**Statement.** A silicon spiral emits photon pairs, on average $\mu$ per gate and spread over many modes. Signal and idler photons reach a click with probabilities $\eta_s$ and $\eta_i$, and dark counts fire the detectors with small probabilities $d_s$ and $d_i$ per gate. The ratio of true to accidental coincidences is

$$R_0(\mu)=\frac{\mu}{(\mu+b_s)(\mu+b_i)},\qquad b_s=\frac{d_s}{\eta_s},\quad b_i=\frac{d_i}{\eta_i}.$$

It peaks at $\mu_0=\sqrt{b_sb_i}$ with the value

$$R_{\max}=\frac{1}{\left(\sqrt{b_s}+\sqrt{b_i}\right)^2}.$$

The comments below take up the phrases of this statement one at a time.

## "True to accidental"

An accidental coincidence is defined by pairing a signal gate with an idler gate from a different, independent time slot. Its probability is the product $P_sP_i$ of the single-click probabilities. The true part is the excess $P_{si}-P_sP_i$ of the same-gate coincidence probability, so

$$R=\frac{P_{si}-P_sP_i}{P_sP_i},\qquad \mathrm{CAR}=\frac{P_{si}}{P_sP_i}=1+R .$$

Here the coincidence-to-accidental ratio, CAR, counts all coincidences in its numerator. Both ratios peak at the same $\mu$, and the maximum of CAR is $1+R_{\max}$.

## "Small": what has to be small

Premises: the pair number $n$ is Poissonian with mean $\mu$; photons are lost independently; each detector reports click or no click and is ready in every gate; dark events are Poissonian with means $\delta_s,\delta_i$ per gate, so that $d_j=1-e^{-\delta_j}$ for $j=s,i$.

Given $n$ pairs, the signal detector stays silent with probability $e^{-\delta_s}(1-\eta_s)^n$. The Poisson average $\langle z^n\rangle=e^{-\mu(1-z)}$ gives the silence probabilities

$$q_s=e^{-\delta_s-\eta_s\mu},\qquad q_i=e^{-\delta_i-\eta_i\mu},\qquad q_{si}=q_sq_i\,e^{\eta_s\eta_i\mu}.$$

With $P_j=1-q_j$ and $P_{si}=1-q_s-q_i+q_{si}$, the excess is $q_{si}-q_sq_i$. Division by $P_sP_i$ yields

$$R=\frac{e^{\eta_s\eta_i\mu}-1}{\left(e^{\eta_s\mu+\delta_s}-1\right)\left(e^{\eta_i\mu+\delta_i}-1\right)} .$$

When every exponent is small, each bracket reduces to its exponent, $d_j$ equals $\delta_j$ to leading order, and $R_0$ follows. The conditions are therefore $\eta_j\mu\ll1$ and $\delta_j\ll1$. An efficiency near one is allowed if $\mu$ is small. From here on $b_j=\delta_j/\eta_j$.

The next order comes from $\ln(e^x-1)=\ln x+x/2+O(x^2)$:

$$\ln\frac{R}{R_0}=-\tfrac12\left(k\mu+\delta_s+\delta_i\right)+\dots,\qquad k=\eta_s+\eta_i-\eta_s\eta_i .$$

## "Peaks": a proof without a derivative

Inverting $R_0$ and completing a square gives

$$\frac1{R_0}=\mu+b_s+b_i+\frac{b_sb_i}{\mu}=\left(\sqrt{b_s}+\sqrt{b_i}\right)^2+\left(\sqrt{\mu}-\sqrt{\frac{b_sb_i}{\mu}}\right)^2 .$$

The last square vanishes at $\mu=\sqrt{b_sb_i}$ and is positive elsewhere. The stationary point is thus the global maximum of $R_0$ over $\mu>0$.

The derivative adds a physical reading. Let $f_j=b_j/(\mu+b_j)$ be the fraction of clicks in arm $j$ that are dark. Then

$$\frac{d\ln R_0}{d\ln\mu}=f_s+f_i-1 .$$

At the peak the two dark fractions add up to one. For identical arms, half of all clicks are dark there. More pump light raises the ratio while $f_s+f_i>1$ and lowers it afterwards.

## "Per gate": dimensional analysis

Under a continuous pump, let $r$ be the pair rate, $D_j$ the dark rates and $\tau$ the gate width. Then $\mu=r\tau$ and $\delta_j=D_j\tau$. Time is the one dimension present, and the four quantities $r,D_s,D_i,\tau$ form three dimensionless groups; $\eta_s$ and $\eta_i$ are two more. The small-exponent limit compresses these five numbers. With $B_j=D_j/\eta_j$, the dark rate referred back to the source,

$$R_0=\frac{1}{\tau\sqrt{B_sB_i}}\;\frac{1}{x+\dfrac1x+w},\qquad x=\frac{r}{\sqrt{B_sB_i}},\qquad w=\sqrt{\frac{B_s}{B_i}}+\sqrt{\frac{B_i}{B_s}} .$$

One prefactor sets the scale, $x$ sets the working point, and $w\ge2$ measures the imbalance of the arms. Three scalings follow:

- The best pair rate $r_0=\sqrt{B_sB_i}$ does not depend on the gate width.
- The peak value varies as $1/\tau$ at fixed rates and efficiencies.
- If both dark rates fall by a common factor, the peak rises by that factor and the best pair rate falls by it.

A pulsed pump with one pulse per gate behaves differently. There the pulse energy fixes $\mu$, and $\tau$ enters through $\delta_j$ alone. For $\mu\gg b_s,b_i$ the ratio is then $1/\mu$ to leading order, and a shorter gate gains nothing at that order.

## "At $\mu_0$": numbers for the spiral

Take a continuous pump, contiguous gates of 1 ns, and niobium nitride nanowire detectors with 100 dark counts per second in each arm. The arm efficiencies are assumed to be $\eta_s=$ 0.1 and $\eta_i=$ 0.05; the results below are those of this model. Both photons of a pair are taken to fall into the same gate.

Each detector has a mean of 1.00 × 10⁻⁷ dark events per gate. The source-referred values are $b_s=$ 1.00 × 10⁻⁶ and $b_i=$ 2.00 × 10⁻⁶. The peak lies at $\mu_0=$ 1.41 × 10⁻⁶, or 1410 pairs per second, and reaches $R_{\max}=$ 1.72 × 10⁵.

The rates of true and accidental coincidences are $\eta_s\eta_i\mu/\tau$ and $(\eta_s\mu+\delta_s)(\eta_i\mu+\delta_i)/\tau$ in the small-exponent limit:

| Working point | $\mu$ | $R_0$ | True rate (1/s) | Accidental rate (1/s) |
|---|---|---|---|---|
| $\mu_0$ divided by 100 | 1.41 × 10⁻⁸ | 6920 | 0.0707 | 1.02 × 10⁻⁵ |
| Peak | 1.41 × 10⁻⁶ | 1.72 × 10⁵ | 7.07 | 4.12 × 10⁻⁵ |
| $\mu_0$ times 100 | 1.41 × 10⁻⁴ | 6920 | 707 | 0.102 |
| Upper point with $R_0=$ 100 | 0.0100 | 100 | 5.00 × 10⁴ | 500 |

The last row solves $\mu+b_sb_i/\mu=1/R_0-b_s-b_i$ for its larger root. Accepting this lower ratio multiplies the true rate at the peak by 7070.

## Small and large $\mu$: leading corrections

Expansion of $R_0$ on either side of the two scales $b_s$ and $b_i$ gives

$$R_0=\frac{\mu}{b_sb_i}\left[1-\mu\left(\frac1{b_s}+\frac1{b_i}\right)+\dots\right]\quad(\mu\ll b_s,b_i),$$

$$R_0=\frac1\mu\left[1-\frac{b_s+b_i}{\mu}+\dots\right]\quad(\mu\gg b_s,b_i).$$

On the left the accidentals are pairs of dark counts, whose rate is fixed, so the ratio grows with the number of pairs. On the right they come from photons of different pairs and grow as $\mu^2$. The two leading laws, $\mu/(b_sb_i)$ and $1/\mu$, intersect at $\mu=\sqrt{b_sb_i}$, which is the peak itself. Their common value there is $1/\sqrt{b_sb_i}$, larger than the true peak by the factor $2+w\ge4$. Joining the asymptotes therefore finds the right position and overstates the height at least fourfold; in the model spiral the factor is 4.12.

The full ratio $R_0$ is compared here with its two leading laws, $\mu/(b_sb_i)$ and $1/\mu$, for the model spiral with $b_s=$ 1.00 × 10⁻⁶ and $b_i=$ 2.00 × 10⁻⁶ held fixed. The two straight lines cross at $\mu_0$, well above the rounded peak of $R_0$, and the full curve approaches one of them on each side.

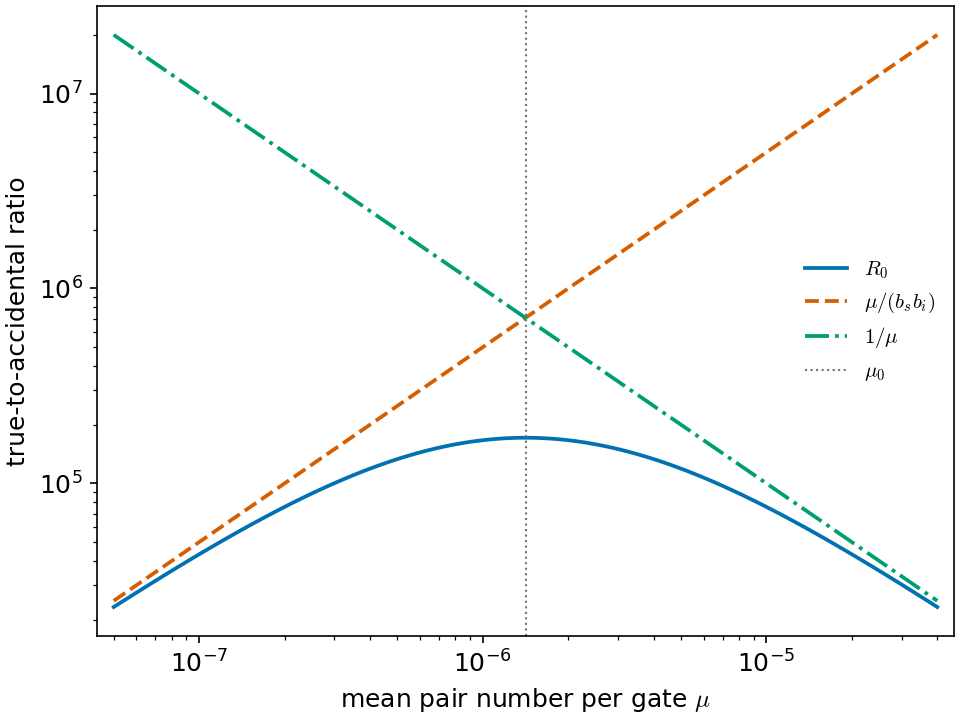

If the arms differ strongly, say $b_s\ll b_i$, a third regime opens between the scales. For $b_s\ll\mu\ll b_i$,

$$R_0=\frac1{b_i}\left[1-\frac{b_s}{\mu}-\frac{\mu}{b_i}+\dots\right].$$

This is a plateau: most signal clicks are real, most idler clicks are dark, and trues and accidentals both grow in proportion to $\mu$. Its edges are the crossovers $\mu=b_s$ and $\mu=b_i$.

## How sharp is the peak?

From the scaled form,

$$\frac{R_0}{R_{\max}}=\frac{2+w}{x+1/x+w}.$$

The curve is symmetric in $\ln x$. Half the maximum is reached where $x+1/x=4+w$. With $x=e^{u}$ this is $\cosh u=2+w/2$. Identical arms have $w=2$, hence $x=3\pm2\sqrt2$.

In the model spiral the half-maximum points lie a factor 5.95 above and below $\mu_0$. Doubling $\mu$ from its best value leaves 89.2 percent of the peak ratio and doubles the true rate.

Now let pairs arise by spontaneous four-wave mixing in the low-gain limit, with two pump photons spent per pair, a fixed pump spectrum and no nonlinear loss. Then $r=\kappa P^2$ with pump power $P$ and constant $\kappa$, and the best power is

$$P_0=\frac{(B_sB_i)^{1/4}}{\sqrt{\kappa}} .$$

Since $x=(P/P_0)^2$, the half-maximum factor in power is the square root of that in $\mu$, here 2.44. Dark rates four times lower in both arms halve the best power.

## Which arm deserves the improvement?

Differentiating the peak value gives

$$\frac{\partial\ln R_{\max}}{\partial\ln\eta_s}=-\frac{\partial\ln R_{\max}}{\partial\ln D_s}=\frac{\sqrt{b_s}}{\sqrt{b_s}+\sqrt{b_i}} .$$

The right-hand side is also the dark fraction $f_s$ at the peak. The two arms share a total exponent of one, and the arm with the larger $b$ holds the larger share. In the model spiral the signal arm has 0.414 and the idler arm 0.586. A one percent gain in $\eta_i$ thus raises the peak by about 0.59 percent.

For equal dark rates and a fixed product $\eta_s\eta_i$, the prefactor $1/\sqrt{b_sb_i}$ is fixed and $R_{\max}$ varies as $1/(2+w)$. Equal efficiencies, $w=2$, are then best. The assumed imbalance costs 2.94 percent of that best value.

## One arm without dark counts

Setting $b_s=0$ at the start gives $R_0=1/(\mu+b_i)$. This rises towards $1/b_i$ as $\mu\to0$ and has no maximum at positive $\mu$. For any $b_s>0$, however small, $R_0$ tends to zero as $\mu\to0$. The limits $b_s\to0$ and $\mu\to0$ do not commute.

The peak value itself has a continuous limit, with a square-root correction:

$$R_{\max}=\frac1{b_i}\left[1-2\sqrt{\frac{b_s}{b_i}}+3\,\frac{b_s}{b_i}-\dots\right]\quad(b_s\ll b_i).$$

The root makes the approach slow. At $b_s/b_i=1/100$ the peak is still 17.4 percent below $1/b_i$.

The same expansion describes heavy loss in the idler arm. As $\eta_i\to0$ the peak falls in proportion to $\eta_i$, while its position moves up as $\eta_i^{-1/2}$. If both efficiencies fall together, the peak again falls linearly, and its position moves up as $1/\eta$.

## Saturation: the far side of large $\mu$

The correction $-\tfrac12(k\mu+\delta_s+\delta_i)$ lowers the peak value by that relative amount at $\mu=\mu_0$. It also moves the peak. In $u=\ln(\mu/\mu_0)$ the curvature of $\ln R_0$ at the peak is $-2\mu_0R_{\max}$, and the slope of the correction is $-k\mu_0/2$. Balancing the two gives

$$\mu_{\rm peak}=\mu_0\left[1-\frac{k}{4R_{\max}}+\dots\right].$$

In the model spiral the relative shift is 2.1 × 10⁻⁷, and the relative loss of height is 2.0 × 10⁻⁷. At the table's last working point the full ratio lies 0.072 percent below $R_0$.

The $1/\mu$ law ends where a detector clicks in most gates, near $\mu=1/\eta_j$. For $\eta_s\mu\gg1$ and $\eta_i\mu\gg1$,

$$R\to\left(e^{\eta_s\eta_i\mu}-1\right)e^{-(\eta_s+\eta_i)\mu-\delta_s-\delta_i},$$

an exponential decay for efficiencies below one. In the model the first of these crossovers is at $\mu=$ 10. Between $b_i$ and this point lie 6.7 decades of $\mu$.

## "Many-mode": how many modes?

Let the pairs fill $M$ equally populated modes, each with thermal pair statistics. The variance of $n$ is then $\mu+\mu^2/M$ in place of $\mu$. To leading order in the efficiencies the excess coincidence probability is $\eta_s\eta_i$ times this variance, so

$$R_M=R_0\left(1+\frac{\mu}{M}\right).$$

The Poisson result is the limit $\mu\ll M$. By the balance used for saturation, the peak moves up by the relative amount $1/(2MR_{\max})$. At large $\mu$ the ratio levels off at $1/M$ instead of falling to zero, with the crossover at $\mu=M$.

That floor requires $\eta_jM\ll1$, since the clicks must stay unsaturated at $\mu=M$. With an assumed $M=$ 100, the product $\eta_sM$ is 10, and saturation sets in first.

## Can the gate shrink without end?

The law $R_{\max}\propto1/\tau$ assumed that both photons fall into the same gate. To test its end, accept a coincidence when the two click times differ by less than $\tau/2$ from their mean offset. Let timing jitter spread this difference as a Gaussian of standard deviation $\sigma$. The fraction of true coincidences kept is

$$c(\tau)=\operatorname{erf}\!\left(\frac{\tau}{2\sqrt2\,\sigma}\right),$$

while accidentals stay proportional to $\tau$. The peak becomes

$$R_{\max}(\tau)=\frac{c(\tau)}{\tau\left(\sqrt{B_s}+\sqrt{B_i}\right)^2},\qquad \frac{c(\tau)}{\tau}=\frac{1}{\sqrt{2\pi}\,\sigma}\left[1-\frac{\tau^2}{24\sigma^2}+\dots\right]\ (\tau\ll\sigma).$$

The wide-window law and the narrow-window limit intersect at $\tau=\sqrt{2\pi}\,\sigma$. For an assumed $\sigma=$ 50 ps this is 125 ps. The greatest gain from narrowing a window of 1 ns is a factor 7.98, which gives a ceiling of 1.37 × 10⁶. Below the crossover a narrower window mainly discards true pairs.

## Can the peak be measured?

At the peak the true and accidental rates are

$$T_0=\sqrt{\eta_s\eta_iD_sD_i},\qquad A_0=D_sD_i\tau\,(2+w).$$

For identical arms $A_0=4D^2\tau$, whatever the efficiency. Lower dark rates thus raise the peak and make the accidentals in its denominator rarer.

If accidentals are counted directly at one gate offset, collecting 100 of them takes 2.43 × 10⁶ s in the model spiral. The definition $P_sP_i$ offers a shorter way for a stationary source: obtain the denominator from the singles. Then 100 coincidences take 14.1 s. In that time the relative variances of the two singles counts add up to less than a tenth of the relative variance of the coincidence count.